Student: A metal layer is compressed in its own plane, and a whisker comes out at right angles to that plane. The compression does not push in the direction of growth. How can it set the growth rate?

Lecturer: It acts through the chemical potential. We shall show that an atom in a compressed region has a higher chemical potential than an atom at a stress-free whisker root. Atoms therefore diffuse toward the root, and the volume they bring becomes whisker length. We want the rate v = dL/dt at which the length L grows with time t, and we need six premises.

The first is the geometry. A flat layer of uniform thickness s lies on a rigid substrate. The whisker is a circular cylinder of fixed radius a, normal to the layer. With r the distance from its axis, its root fills the region r < a through the whole thickness. We treat the ring between r = a and a larger radius R as a continuum in which the fields do not depend on angle or depth.

The second is the material. It has one species of atom, each occupying a fixed volume Ω, at a uniform absolute temperature T. Its grain boundaries stand perpendicular to the substrate. They can take in or give up atoms, and they are in local equilibrium with the stress across them.

The third is the stress. At each place the in-plane normal stress is the same in all in-plane directions, and the substrate carries whatever shear is needed to hold the layer still. I write p(r) for the compression, so p is positive in compression and the tensile stress is −p. The chemical potential is taken to first order in p.

The fourth is the transport. Atoms move in the plane of the layer with a flux proportional to the gradient of their chemical potential, and the diffusion coefficient D is constant. The substrate and a skin on top of the ring seal its two faces, and neither of them conducts or absorbs atoms.

The fifth fixes the boundary values. The surroundings supply atoms at r = R and hold the compression there at a positive value σ. At r = a the compression is zero. Each atom that crosses r = a is built into the base of the whisker, which slides out freely.

The sixth is that the state is steady: atoms do not accumulate anywhere in the ring.

Student: None of those premises says that stress changes the chemical potential. That needs an argument.

Lecturer: Take a patch of grain boundary of area A with the compression p across it. Bring ΔN atoms from a stress-free crystal, where their chemical potential is μ₀, and insert them reversibly into the patch. They occupy the volume ΩΔN, so they move the two grains apart by ΩΔN/A. The force that resists this is pA. The work done is force times displacement, pΩΔN. At constant temperature reversible work is the change in free energy, and the free energy per added atom is the chemical potential. Hence

μ = μ₀ + Ωp.   (1)

The elastic energy stored in the volume of an atom is quadratic in p, so it does not appear at the order set by the third premise.

Student: I would have used the mean pressure. With two in-plane components equal to p and none normal to the layer, that is 2p/3. Have you lost a factor?

Lecturer: The mean pressure would do the work if the inserted atoms pushed equally in all three directions. By the second premise they enter boundaries that stand perpendicular to the substrate, and they push along the normal to such a boundary. That normal lies in the plane of the layer, where the compression is p in each direction. So the whole of p enters equation (1).

Student: You also want p to vary from σ to zero. A piece of the layer is then pushed harder on one side than on the other. Why does it stay in place?

Lecturer: Since the radial and circumferential stresses are equal, the net outward force from the in-plane stress is −s dp/dr per unit area of layer. The substrate balances it with a shear traction s dp/dr, as the third premise allows. Mechanical balance thus fixes the traction once p(r) is known, and p(r) itself has to come from the transport of atoms.

Student: Then write the flux. But your density is fixed at 1/Ω, so there is no concentration gradient, and Fick's law gives me nothing.

Lecturer: The fourth premise makes the gradient of μ the driving force. The force on an atom in the outward direction is −dμ/dr. For a response linear in the force, the Einstein relation gives the drift velocity as D/(kT) times the force, where k is Boltzmann's constant. Multiply by the number density 1/Ω to get the flux j, the number of atoms crossing unit area in unit time, counted positive outward:

j = −[D/(ΩkT)] dμ/dr = −[D/(kT)] dp/dr.   (2)

The second form uses equation (1). The Ω in the force has cancelled the Ω in the density. Fick's law is a different case of the same rule: for a dilute species of density n, the chemical potential is kT ln n plus a constant, and −[nD/(kT)] dμ/dr becomes −D dn/dr. In our layer it is the stress that makes μ vary. Where p rises with r, equation (2) makes j negative, and the atoms move toward the whisker.

Student: You multiplied by the density of all the atoms. Suppose the atoms move along the grain boundaries and the grain interiors conduct nothing. Which D do you mean?

Lecturer: I mean the effective coefficient of the layer, defined by equation (2) with j averaged over the full cross-section. For your case, take a square grid of boundaries with spacing d, width δ much smaller than d, and diffusion coefficient D′ inside them. A gradient along one family of boundaries drives atoms along that family, which fills the fraction δ/d of the cross-section, and drives none along the other family. Then D = D′δ/d. A gradient in another direction splits into two components, each with this same coefficient, so the averaged flux is again parallel to the gradient and equation (2) keeps its form.

Student: I now have one equation and two unknown functions, j and p.

Lecturer: The second equation is the conservation of atoms. A cylinder of radius r cuts the layer in a surface of area 2πrs. The number of atoms that cross it inward in unit time is

Q(r) = −2πrs j = [2πsD/(kT)] r dp/dr.   (3)

Consider the thin shell between r and r + dr. It receives Q(r + dr) through its outer face and loses Q(r) through its inner face. Nothing passes through its top or bottom, and this is where the sealed faces are needed. Its net gain in unit time is (dQ/dr) dr. By the sixth premise that gain is zero, so Q is the same at each radius. Since s, D and T are constant,

d/dr (r dp/dr) = 0.   (4)

One integration gives r dp/dr = C₁. Divide by r and integrate again to get p = C₁ ln(r/a) + C₂, where C₁ and C₂ are constants. The condition p(a) = 0 gives C₂ = 0, and the condition p(R) = σ gives C₁ = σ/ln(R/a). The profile and its gradient are

p(r) = σ ln(r/a)/ln(R/a),   (5)

dp/dr = σ/[r ln(R/a)].   (6)

Student: Steady diffusion through a slab gives a straight line. Why should I not take the gradient as σ/(R − a) and skip the logarithm?

Lecturer: Put a constant positive gradient into equation (3). Then Q grows in proportion to r, so each shell receives more atoms than it passes on, and the state is not steady. The area available to the flow shrinks in proportion to r as the atoms approach the whisker, and the gradient has to rise as 1/r to carry the same Q through it. The fall in stress is therefore concentrated near the root. Equation (5) gives p = σ/2 at r = √(aR), the geometric mean of the two radii, which lies inside their arithmetic mean.

Student: Then I substitute equation (6) into equation (3). The factor r cancels, as it must if Q is constant, and I get

Q = 2πsDσ/[kT ln(R/a)].   (7)

That is a number of atoms in unit time. I still need a length.

Lecturer: Use the fifth premise. In a time dt the root receives Q dt atoms, with a total volume ΩQ dt. The whisker keeps its cross-section πa², so this volume equals πa² dL. Thus v = ΩQ/(πa²). Insert equation (7) and cancel π:

v = dL/dt = 2sDΩσ/[kT a² ln(R/a)].   (8)

This is the diffusion-limited growth rate. It holds under the six premises: a sealed ring of uniform thickness, one species at uniform temperature, a chemical potential linear in the stress, a constant D, the compressions σ at R and zero at a, and a steady state. As for dimensions, Ωσ and kT are both energies and the logarithm is a pure number. The remaining factor sD/a² is a length times an area per time divided by an area, which is a velocity.

Student: I have a shorter route that disagrees with you. A flux times an atomic volume is a velocity. So the whisker should grow at Ω|j(a)| = DΩσ/[kT a ln(R/a)], with one power of a, no thickness and no factor 2.

Lecturer: That is the velocity at which material crosses the side of the root. The side has area 2πas, while the material leaves the root through the whisker's cross-section πa². Equal volumes pass through the two surfaces, so

v = [2πas/(πa²)] Ω|j(a)| = (2s/a) Ω|j(a)|.

The ratio of areas supplies the 2, the s and the second power of a. With it your route gives equation (8).

Student: I want a check of that factor from the energy. Each atom falls through a chemical potential difference Ωσ. Does the diffusion dissipate what the atoms release?

Lecturer: The power dissipated in unit volume is the flux times the force on an atom. From equations (1) and (2) it is [ΩD/(kT)] (dp/dr)². Multiply by the shell volume 2πrs dr, use equation (6), and integrate from a to R. The integral of dr/r cancels one of the two logarithms in the denominator, and the total power is

P = 2πsDΩσ²/[kT ln(R/a)].

On the other side, the whisker takes in πa²v/Ω atoms in unit time, each releasing Ωσ, so the free energy is released at the rate σπa²v. Setting this equal to P returns equation (8), with its factor 2.

Student: Equation (8) does not contain L. I expect a process limited by diffusion to slow down, with a length that goes as the square root of time.

Lecturer: A square root follows when the driving stress is fixed and the atoms cross a slab of constant cross-section whose thickness is proportional to L. The gradient in equation (2), and with it dL/dt, is then proportional to 1/L, so L² grows at a constant rate. Here the atoms join the whisker at its base. Their path runs from R to a, whatever the length already grown. With σ and R held fixed, v is constant, and

L(t) = L(0) + vt.

Student: The dependence on R troubles me more. If I let R go to infinity at fixed σ, the whisker stops, although it has more compressed material around it than before.

Lecturer: At fixed σ a larger R adds path without adding driving force. Solve equation (3) for the stress drop across one shell: dp = [QkT/(2πsD)] dr/r. The drops across successive shells add up to σ, and the sum of dr/r is ln(R/a), which grows without bound. A fixed σ then sustains a smaller and smaller Q. So σ has to be stated together with the radius at which it is held. Doubling R, for instance, multiplies v by ln(R/a)/[ln(R/a) + ln 2].

Student: And the radius a appears twice, in the square and in the logarithm, with opposite effects. Which wins?

Lecturer: Take the logarithm of equation (8) and differentiate with the other quantities fixed:

∂(ln v)/∂(ln a) = −2 + 1/ln(R/a).

This is negative when ln(R/a) > 1/2, and in that range the thinner whisker lengthens faster. It nevertheless collects fewer atoms, since equation (7) shows that Q falls as a falls. Its greater speed comes from spreading those atoms over a smaller cross-section.

Student: Then I object to the zero stress at the root. A lengthening whisker makes new surface, and that costs free energy. The cost per atom must be largest for the thin whiskers that you say grow fastest.

Lecturer: We can relax that part of the fifth premise and compute the effect. Let the compression at r = a have some value pₐ. Equation (4) is unchanged, and its solution becomes p = pₐ + (σ − pₐ) ln(r/a)/ln(R/a). The gradient, and hence the growth rate, now contains σ − pₐ in place of σ.

Give the side of the whisker a constant free energy γ per unit area. An added length dL creates the area 2πa dL and contains πa² dL/Ω atoms. The cost per atom is the ratio of 2πaγ dL to that number, or 2γΩ/a. By equation (1), equilibrium at the root then requires pₐ = 2γ/a. The rate becomes

v₁ = v [1 − 2γ/(aσ)],   (9)

where v still stands for the expression in equation (8). The whisker grows if σ exceeds 2γ/a, and the fractional reduction in its rate is 2γ/(aσ). Equation (8) is the limit in which that ratio goes to zero.

Student: The root could also be slow to accept the atoms that reach it. What entitles you to call the growth diffusion-limited?

Lecturer: Set γ aside and suppose that attachment needs a driving stress, with a linear law v₂ = βpₐ, where β is a constant and v₂ is the resulting growth rate. Diffusion delivers v₂ = v(1 − pₐ/σ). Substitute pₐ = v₂/β and solve:

1/v₂ = 1/v + 1/(βσ).

When βσ is much larger than v, the fraction pₐ/σ = v/(v + βσ) approaches zero and v₂ approaches v. The whole stress drop then occurs along the diffusion path. That limit is what diffusion-limited means here, and the fifth premise selects it.

Student: That leaves the steady state. When a whisker starts, the stress around it need not have the logarithmic form. How do I know that it gets there, and how long does it take?

Lecturer: To follow the stress in time we replace the sixth premise by a law that links stress to the movement of atoms. Let θ be the net volume of atoms inserted per unit volume of layer. Assume a local, linear elastic response, dp = K dθ, with a constant stiffness K. The shell of volume 2πrs dr gains atomic volume at the rate Ω(∂Q/∂r) dr, so ∂θ/∂t = [Ω/(2πrs)] ∂Q/∂r. With equation (3) this gives

∂p/∂t = (κ/r) ∂/∂r (r ∂p/∂r),   κ = KΩD/(kT).   (10)

Subtract the steady profile (5) from p. The difference obeys the same equation and vanishes at both a and R. Try a difference of the form w(r) exp(−κx²t/R²), with x a positive pure number. Equation (10) then becomes Bessel's equation of order zero for w, in the variable xr/R. In terms of the Bessel functions J₀ and Y₀ of the first and second kind, the solution that vanishes at R is proportional to

w(r) = J₀(xr/R) Y₀(x) − Y₀(xr/R) J₀(x).

It must vanish at a as well, so x has to satisfy

J₀(xa/R) Y₀(x) − Y₀(xa/R) J₀(x) = 0.   (11)

This is a regular Sturm–Liouville problem, so its modes form a complete set, and any square-integrable initial difference is a sum of them. Each mode decays. The slowest belongs to the smallest positive root x₁ and has the decay time

τ = R²/(κx₁²).   (12)

The stress therefore approaches equation (5), and the growth rate approaches equation (8), over times long compared with τ.

Student: But your new law says that removing atoms lowers the compression. The whisker is using up the stress that drives it. Can the stress left by deposition keep it growing?

Lecturer: It can pay for a finite length. Close the ring at R, start with the uniform compression σ, and let it relax to zero. The ring gives up the fraction σ/K of its volume π(R² − a²)s. Dividing by πa² gives the length that this stored stress can produce:

Lₘ = s(R² − a²)σ/(Ka²).   (13)

Growth beyond Lₘ needs a supply of atoms. In equation (8) the supply comes from the surroundings, which the fifth premise requires to deliver Q atoms in unit time at r = R.

Student: Suppose the supply is spread through the ring and nothing enters at R. Do I lose the result?

Lecturer: You keep its form. Let atomic volume be added uniformly at the rate g per unit volume of layer, with Q(R) = 0 and p(a) = 0. In a steady state, everything added outside the radius r must cross that radius, so ΩQ(r) = πsg(R² − r²). Equation (3) then gives dp/dr = gkT(R² − r²)/(2ΩDr). Integrate from a to R, and again call the compression at R by the name σ:

σ = [gkT/(2ΩD)] [R² ln(R/a) − (R² − a²)/2].

The growth rate is v₃ = ΩQ(a)/(πa²) = sg(R² − a²)/a². Eliminating g between these two relations gives

v₃ = 2sDΩσ/(kT a² Λ),   Λ = R² ln(R/a)/(R² − a²) − 1/2.   (14)

This is equation (8) with Λ in place of ln(R/a). The inequality ln y < y − 1 for y > 1, applied to y = R²/a², shows that Λ is smaller than ln(R/a). At the same σ the distributed supply therefore gives the faster growth.

Student: Now put in numbers for a zinc whisker on electroplated steel, and test them against my objections.

Lecturer: We treat a model of that system, with the steel as the rigid substrate and the zinc coating as the layer. Take a coating thickness s = 2 µm and a temperature T = 300 K. The other parameters are assumed round values, so the results belong to the model and are not properties of zinc. Assume a whisker radius a = 1 µm, an outer radius R = 50 µm, a compression σ = 20 MPa, an atomic volume Ω = 0.015 nm³ and an effective diffusion coefficient D = 10⁻¹⁶ m²/s.

The two pure numbers in equation (8) are Ωσ/(kT) = 0.0724 and ln(R/a) = 3.91. By equation (6) the stress gradient at the root is 5.11 MPa/µm, and the compression reaches half its outer value at r = 7.07 µm. Equation (7) gives a flow of 1.55 × 10⁶ atoms per second into the root. Equation (8) gives

v = 7.41 × 10⁻¹² m/s,

which is 0.640 µm per day. At that rate a length of 100 µm takes 156 days.

Student: I raised three doubts that have a size: the cost of the surface, the time to reach a steady state, and the supply.

Lecturer: For the surface, assume γ = 0.5 J/m². Then 2γ/a = 1 MPa, and equation (9) lowers the rate by 5 percent, to 0.608 µm per day.

Does a thinner whisker still grow faster once it pays for its surface? The plot shows the rates of equations (8) and (9) against a on logarithmic axes, with R = 50 µm, σ = 20 MPa, γ = 0.5 J/m² and the other parameters fixed. The two nearly coincide for thick whiskers, but as a shrinks v keeps rising, while v₁ passes through a maximum and then falls toward zero as a approaches 2γ/σ = 0.05 µm.

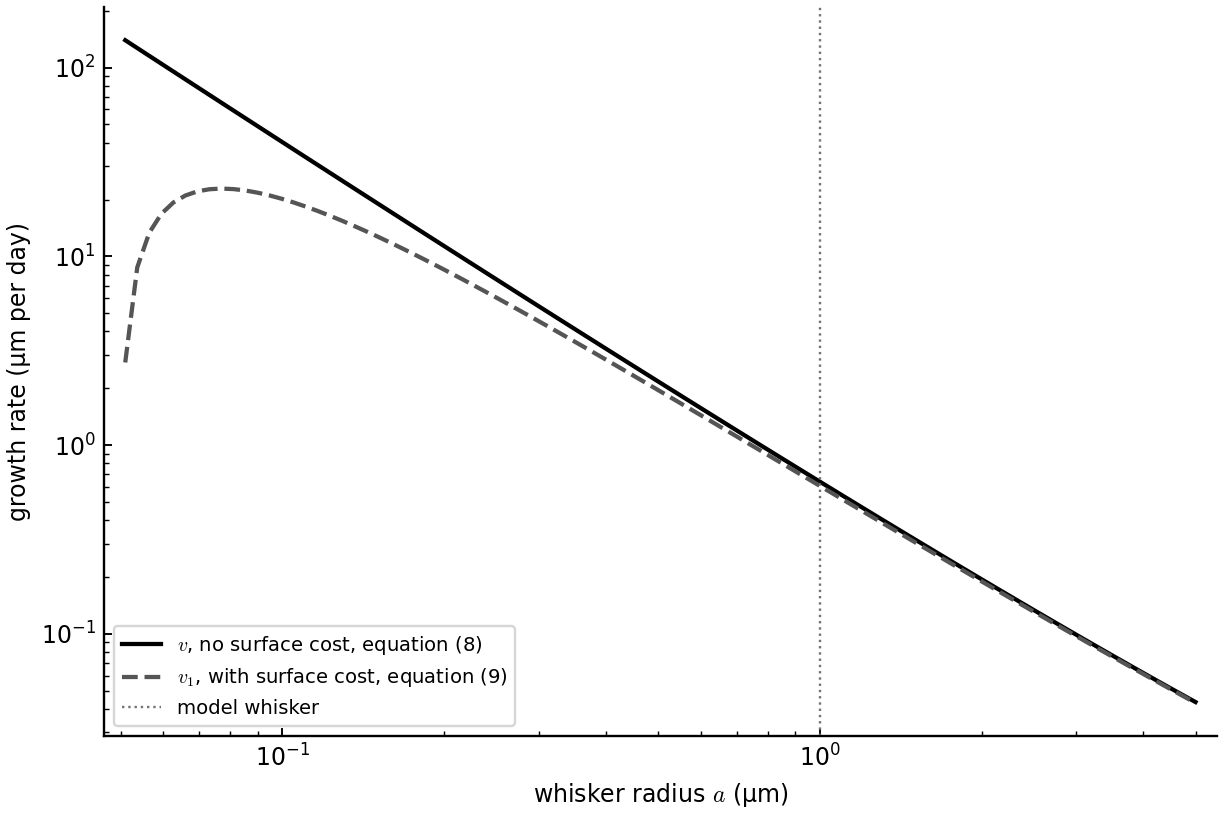

For the transient, assume K = 50 GPa. Equation (10) gives κ = 1.81 × 10⁻¹⁴ m²/s. The smallest positive root of equation (11) is x₁ = 2.88, and equation (12) gives τ = 0.192 day. The growth time is 810 times τ, so the slowest transient decays within a small part of it.

For the supply, equation (13) gives Lₘ = 2.00 µm, less than a tenth of the length we asked for. The stress stored in the ring cannot produce that whisker, and the compression has to be maintained. If it is maintained by a supply spread through the ring, equation (14) gives Λ = 3.41 and a rate of 0.733 µm per day. If it is maintained from outside R, as the six premises state, the model whisker grows at the rate of equation (8), 0.640 µm per day.